# The dose that gives the fastest growth in atomic layer deposition

**Model and notation.** A cycle of atomic layer deposition consists of a precursor dose of duration $t$, a purge, a co-reactant pulse and a second purge. The last three steps together take the overhead time $t_0>0$, which does not depend on $t$. All solutions rest on the following premises.

1. At the start of each cycle the surface carries $n_s$ reactive sites per unit area, all of them free.
2. During the dose, precursor molecules strike the surface with a constant flux $J$. Outside the dose the flux is zero.
3. A molecule that strikes a free site binds with probability $s$ and occupies that site. A molecule that strikes an occupied site does not bind, and bound molecules do not desorb.
4. The co-reactant pulse converts each bound molecule into a volume $v$ of solid and restores $n_s$ free sites per unit area, whatever fraction had been occupied.

The coverage $\theta$ is the fraction of sites occupied. The growth per cycle $g$ is a thickness, and the growth rate $r$ is a thickness per unit of elapsed time. A star marks a value at the maximum of $r$.

## Problem 1. Growth per cycle

Find the growth per cycle as a function of the dose time, and the dose time needed to reach a prescribed coverage.

**Solution.** Molecules bind at the rate $sJ(1-\theta)$ per unit area, so

$$n_s\frac{d\theta}{dt}=sJ(1-\theta),\qquad \theta(0)=0 .$$

Define the saturation time $\tau=n_s/(sJ)$. Separation of variables gives $-\ln(1-\theta)=t/\tau$, and the dose time for a coverage $\theta$ is

$$t=\tau\ln\frac{1}{1-\theta}. \tag{1}$$

The dose leaves $n_s\theta$ molecules per unit area, and premise 4 turns them into a layer of thickness $n_sv\theta$. With the saturated growth per cycle $G=n_sv$,

$$g(t)=G\left(1-e^{-t/\tau}\right). \tag{2}$$

The growth per cycle rises monotonically with $t$ and tends to $G$, so the reaction is self-limiting. By (1), each further tenfold reduction of the free fraction $1-\theta$ costs the same additional time, $\tau\ln 10$.

## Problem 2. The condition for the fastest growth

Show that the growth rate has a single maximum at a finite dose time, and find the equation that fixes it.

**Solution.** A cycle adds the thickness $g(t)$ and lasts $t+t_0$. With the reduced dose $x=t/\tau$ and the reduced overhead $p=t_0/\tau$,

$$r=\frac{g(t)}{t+t_0}=\frac{G}{\tau}\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x+p}. \tag{3}$$

The quotient rule gives

$$f'(x)=\frac{e^{-x}(x+p)-\left(1-e^{-x}\right)}{(x+p)^2}=\frac{e^{-x}H(x)}{(x+p)^2},\qquad H(x)=1+x+p-e^{x}.$$

The sign of $f'$ is the sign of $H$. Now $H(0)=p>0$, the derivative $H'(x)=1-e^x$ is negative for $x>0$, and $H\to-\infty$ as $x\to\infty$. Hence $H$ has one positive zero $x^*$. The rate rises for $x<x^*$ and falls for $x>x^*$, so this zero is the global maximum. It satisfies

$$e^{x^*}=1+x^*+p,\qquad\text{that is,}\qquad \boxed{e^{t^*/\tau}=1+\frac{t^*+t_0}{\tau}} \tag{4}$$

The factor $G$ scales the rate and does not enter the best dose time.

Since $dr/dt=(g'-r)/(t+t_0)$, condition (4) can also be written

$$g'(t^*)=r^*. \tag{5}$$

The dose should therefore end when the thickness gained per additional second has fallen to the average gain per second of the whole cycle.

## Problem 3. Solving the condition

(a) Solve (4) with the Lambert function $W$, defined by $W(z)e^{W(z)}=z$, and select the branch. (b) Give a convergent iteration for $x^*$ that uses logarithms.

**Solution.** (a) Put $y=1+x+p$. Condition (4) becomes $e^{y-1-p}=y$, which rearranges to

$$(-y)\,e^{-y}=-e^{-1-p}.$$

Thus $-y=W(-e^{-1-p})$, and for $p>0$ the argument lies between $-1/e$ and $0$.

The function $we^w$ has the derivative $(1+w)e^w$. It falls from $0$ to $-1/e$ as $w$ runs from $-\infty$ to $-1$, and it rises back to $0$ as $w$ runs from $-1$ to $0$. There are consequently two real solutions: the principal branch, with $-1<W_0<0$, and the lower branch, with $W_{-1}<-1$.

Because $y=e^x$, a positive dose time requires $y>1$. The principal branch gives $y<1$, a negative dose time, and is rejected. The lower branch gives

$$\boxed{x^*=\frac{t^*}{\tau}=-1-p-W_{-1}\!\left(-e^{-1-p}\right)} \tag{6}$$

(b) The logarithm of (4) suggests

$$x_{k+1}=\ln(1+p+x_k),\qquad x_0=0. \tag{7}$$

This map sends the half-line $x\ge0$ into itself, and its slope there is positive and at most $1/(1+p)<1$. By the contraction mapping theorem the iterates converge to $x^*$, the error shrinking at each step by a factor of at least $1+p$. The map is increasing and $x_0<x^*$, so the iterates approach $x^*$ from below.

## Problem 4. How unsaturated is the best dose?

(a) Find the coverage and the rate at the optimum. (b) Bound $x^*$ and the fraction of sites left free. (c) Find the behaviour for small and large $p$. (d) Find the overhead at which a prescribed coverage is the optimal one.

**Solution.** (a) By (4), $e^{-x^*}=1/(1+x^*+p)$. Therefore

$$\theta^*=\frac{x^*+p}{1+x^*+p}=\frac{t^*+t_0}{\tau+t^*+t_0},\qquad r^*=\frac{G\theta^*}{t^*+t_0}=\frac{G}{\tau+t^*+t_0}. \tag{8}$$

The fastest cycle leaves the fraction $\tau/(\tau+t^*+t_0)$ of the sites unused. Filling any part of that remainder takes a dose longer than $t^*$, which by Problem 2 lowers the rate.

(b) The first iterate of (7) is a lower bound on $x^*$. For an upper bound, write (4) as

$$p=e^{x^*}-1-x^*=\frac{x^{*2}}{2}+\frac{x^{*3}}{6}+\dots \tag{9}$$

All terms of the series are positive, so $p>x^{*2}/2$. Together these give

$$\ln(1+p)<x^*<\sqrt{2p},\qquad 1-\theta^*>\frac{1}{1+p+\sqrt{2p}}. \tag{10}$$

(c) For small $p$, the square root of (9) is $\sqrt{2p}=x^*+x^{*2}/6+\dots$, and inversion gives

$$x^*=\sqrt{2p}-\frac{p}{3}+O\!\left(p^{3/2}\right).$$

To leading order $t^*=\sqrt{2\tau t_0}$, and the optimal coverage tends to zero with the overhead.

For large $p$, (4) gives $x^*-\ln p=\ln[1+(1+x^*)/p]$. The upper bound in (10) shows that $(1+x^*)/p\to0$. Hence $x^*-\ln p\to0$ and $p(1-\theta^*)\to1$. The best dose grows logarithmically with the overhead, and the free fraction falls as $\tau/t_0$.

(d) Inserting $x^*=-\ln(1-\theta^*)$ into (9) gives

$$p=\frac{\theta^*}{1-\theta^*}+\ln(1-\theta^*). \tag{11}$$

Its derivative with respect to $\theta^*$ is $\theta^*/(1-\theta^*)^2>0$, so a higher optimal coverage requires a larger ratio $t_0/\tau$.

## Problem 5. What can shorten a deposition?

(a) Can a schedule with unequal doses exceed the rate $r^*$? (b) How does the need for a whole number of cycles affect the time to reach a thickness $D$? (c) Compare the effects of a shorter overhead and a shorter saturation time, with the dose re-optimised in each case.

**Solution.** (a) By premise 4 every cycle starts from the same surface, so a cycle with dose $t_i$ adds $g(t_i)$. Since $r^*$ is the global maximum, $g(t_i)\le r^*(t_i+t_0)$. Summing over the cycles shows that the total thickness is at most $r^*$ times the total time. No schedule exceeds $r^*$.

(b) With equal doses, the number of cycles and the run time are

$$N=\left\lceil \frac{D}{g(t)}\right\rceil,\qquad T=N\,(t+t_0), \tag{12}$$

where the brackets denote rounding up to an integer. By (a), any schedule needs at least the time $D/r^*$. At $t=t^*$, the inequality $N<D/g+1$ gives $T<D/r^*+t^*+t_0$. The dose $t^*$ thus comes within one cycle time of the shortest possible run.

(c) Differentiating (9) and using (4) gives

$$\frac{dx^*}{dp}=\frac{1}{e^{x^*}-1}=\frac{1}{x^*+p}.$$

By (5), $r^*=(G/\tau)e^{-x^*}$, so $\ln r^*=\ln G-\ln\tau-x^*$. With $p=t_0/\tau$ and $G$ fixed,

$$\frac{\partial\ln r^*}{\partial\ln t_0}=-\frac{p}{x^*+p}=-\frac{t_0}{t^*+t_0},\qquad \frac{\partial\ln r^*}{\partial\ln\tau}=-1+\frac{p}{x^*+p}=-\frac{t^*}{t^*+t_0}. \tag{13}$$

The magnitudes are the shares of the cycle taken by the overhead and by the dose. When $t_0>t^*$, a small fractional cut in the overhead gains more than the same fractional cut in $\tau$.

## Problem 6. The price in uniformity

The wafers of a batch receive fluxes between $\beta J$ and $J$, each constant during the dose, with $0<\beta<1$. Let $\tau$, $x$ and $r$ refer to the wafer with flux $J$. (a) Find the sensitivity of the growth per cycle to the flux. (b) Find the fastest dose for which the relative thickness shortfall of the least supplied wafer does not exceed $\delta_{\max}$, where $0<\delta_{\max}<1-\beta$.

**Solution.** (a) At fixed dose time, $x=sJt/n_s$ is proportional to $J$. From (2),

$$S(x)=\frac{\partial\ln g}{\partial\ln J}=\frac{x}{e^x-1}. \tag{14}$$

The reciprocal $1/S=1+x/2+x^2/6+\dots$ increases with $x$, so $S$ falls monotonically from 1 to 0. At the optimum, (4) gives

$$S(x^*)=\frac{x^*}{x^*+p}=\frac{t^*}{t^*+t_0}. \tag{15}$$

To first order, a relative flux variation appears in the thickness multiplied by the dose's share of the cycle.

(b) The least supplied wafer has the reduced dose $\beta x$. All wafers undergo the same number of cycles, so its shortfall is

$$\delta(x)=1-\frac{1-e^{-\beta x}}{1-e^{-x}}. \tag{16}$$

Logarithmic differentiation gives

$$\frac{d}{dx}\ln(1-\delta)=\frac{S(\beta x)-S(x)}{x}>0,$$

because $S$ is decreasing. Hence $\delta$ falls monotonically, from $1-\beta$ as $x\to0$ to zero as $x\to\infty$. The equation $\delta(x_\delta)=\delta_{\max}$ has one root, and the admissible doses are $x\ge x_\delta$. Since the rate rises below $x^*$ and falls above it, the fastest admissible dose is

$$x=\max(x^*,x_\delta). \tag{17}$$

## Problem 7. TiN in a batch furnace

A batch furnace deposits TiN from a titanium precursor and a nitrogen-bearing co-reactant, with an overhead of 30 s per cycle. Describe the process by premises 1 to 4, with an assumed saturated growth per cycle $G$ = 0.04 nm and an assumed saturation time $\tau$ = 5 s. The results in this problem and the next belong to this model process.

(a) Find the best dose, its coverage and its rate. (b) For a film of 10 nm, compare it with a dose of length $\tau$ and with doses that reach coverages of 0.99 and 0.999. (c) Compare halving the overhead with doubling the flux. (d) What flux would make the coverage 0.99 optimal?

**Solution.** (a) The reduced overhead is $p$ = 6.0. The argument of the Lambert function is $-e^{-1-p}$ = −9.119 × 10⁻⁴, and the lower branch there has the value −9.2215. Equation (6) gives $x^*$ = 2.222.

As a check, the first four iterates of (7) are 1.946, 2.191, 2.218 and 2.221. The bounds (10) place $x^*$ between 1.95 and 3.46.

The best dose is $t^*$ = 11.1 s, and the cycle lasts 41.1 s. By (8), the coverage is $\theta^*$ = 0.892 and the rate is $r^*$ = 0.0521 nm/min. The growth per cycle is $G\theta^*$ = 0.0357 nm.

(b) Equations (1), (2), (3) and (12) give the following values.

| Dose | $t$ (s) | $\theta$ | $g$ (nm) | $r/r^*$ | $N$ | $T$ (min) |
|---|---|---|---|---|---|---|
| Short, $t=\tau$ | 5 | 0.632 | 0.0253 | 0.833 | 396 | 231 |
| Optimal | 11.1 | 0.892 | 0.0357 | 1 | 281 | 193 |
| Long | 23.0 | 0.99 | 0.0396 | 0.861 | 253 | 224 |
| Longest | 34.5 | 0.999 | 0.03996 | 0.714 | 251 | 270 |

The optimal dose needs 28 more cycles than the dose with coverage 0.99, yet it finishes 31 min sooner, because each of its cycles is shorter by 11.9 s. The short dose is slower than the optimal one because its additional cycles each carry the full overhead.

(c) By (13), the logarithmic sensitivities of $r^*$ are −0.730 for the overhead and −0.270 for the saturation time. For the finite changes, (6) and (8) are evaluated afresh.

Halving the overhead gives $p$ = 3.0 and $t^*$ = 8.75 s, and it multiplies the maximum rate by 1.60. Doubling the flux halves $\tau$, which gives $p$ = 12 and $t^*$ = 6.89 s, and it multiplies the maximum rate by 1.17. Halving the overhead gains more.

How does the growth rate depend on the dose time, and how do the two changes move its maximum? The plot shows the rate (3) for the original process, with $G$ = 0.04 nm, $\tau$ = 5 s and $t_0$ = 30 s, and for the same process with the overhead halved or the flux doubled. Each curve rises steeply to a single maximum and then falls slowly; both changes shorten the best dose, but halving the overhead lifts the peak from 0.0521 to 0.0835 nm/min, whereas doubling the flux lifts it only to 0.0609 nm/min.

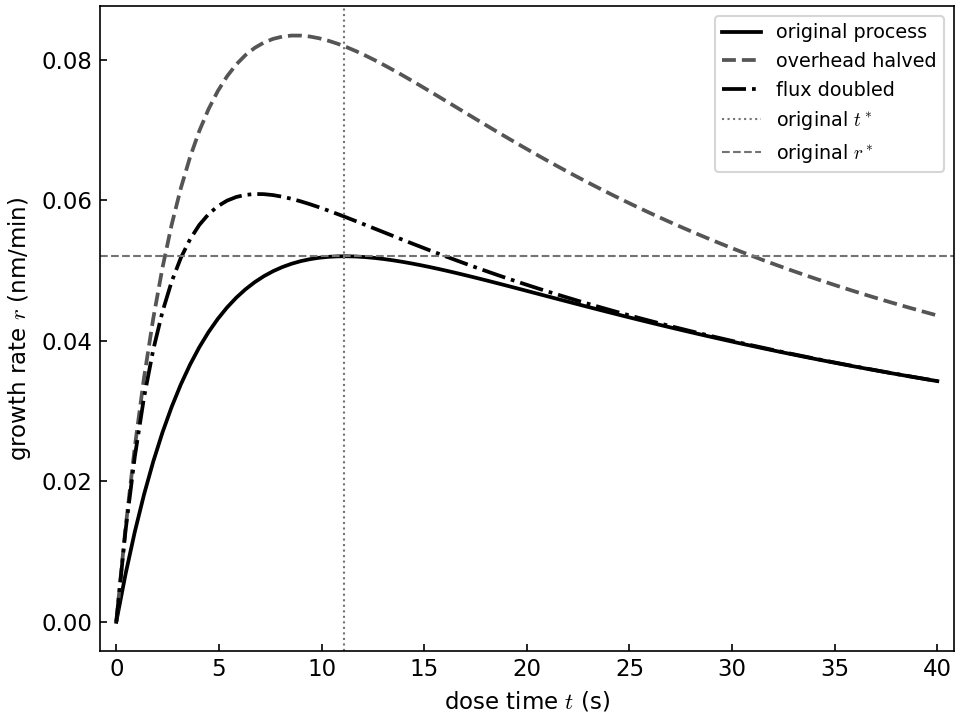

(d) Equation (11) requires $p$ = 94.4. At the given overhead this means $\tau$ = 0.318 s, or a flux 15.7 times the original one.

## Problem 8. The furnace recipe under a uniformity limit

In the furnace of Problem 7, the least supplied wafer receives an assumed fraction $\beta$ = 0.8 of the full flux. Its film may be at most 2 % thinner than that of the best supplied wafer, which is to reach 10 nm. Decide whether the fastest dose is admissible, and give the recipe.

**Solution.** At the fastest dose, (15) gives the flux sensitivity $S$ = 0.270, and (16) gives a shortfall of 6.8 %. This exceeds the limit, so the fastest dose is not admissible.

The numerical root of $\delta(x_\delta)=\delta_{\max}$ is $x_\delta$ = 4.20. It is larger than $x^*$, so (17) selects it. The dose time is 21.0 s, the coverage on the best supplied wafer is 0.985, and the flux sensitivity (14) has fallen to 0.064.

By (3), the rate is 0.0463 nm/min, which is 89 % of the maximum. By (12), the film takes 254 cycles and 216 min, so the uniformity limit costs 23 min per run.

**Answer.** With 30 s of overhead, the model TiN process grows fastest at a dose of **11.1 s**, which deliberately leaves **11 %** of the sites unreacted in each cycle. Under the uniformity limit the fastest admissible dose is **21.0 s**.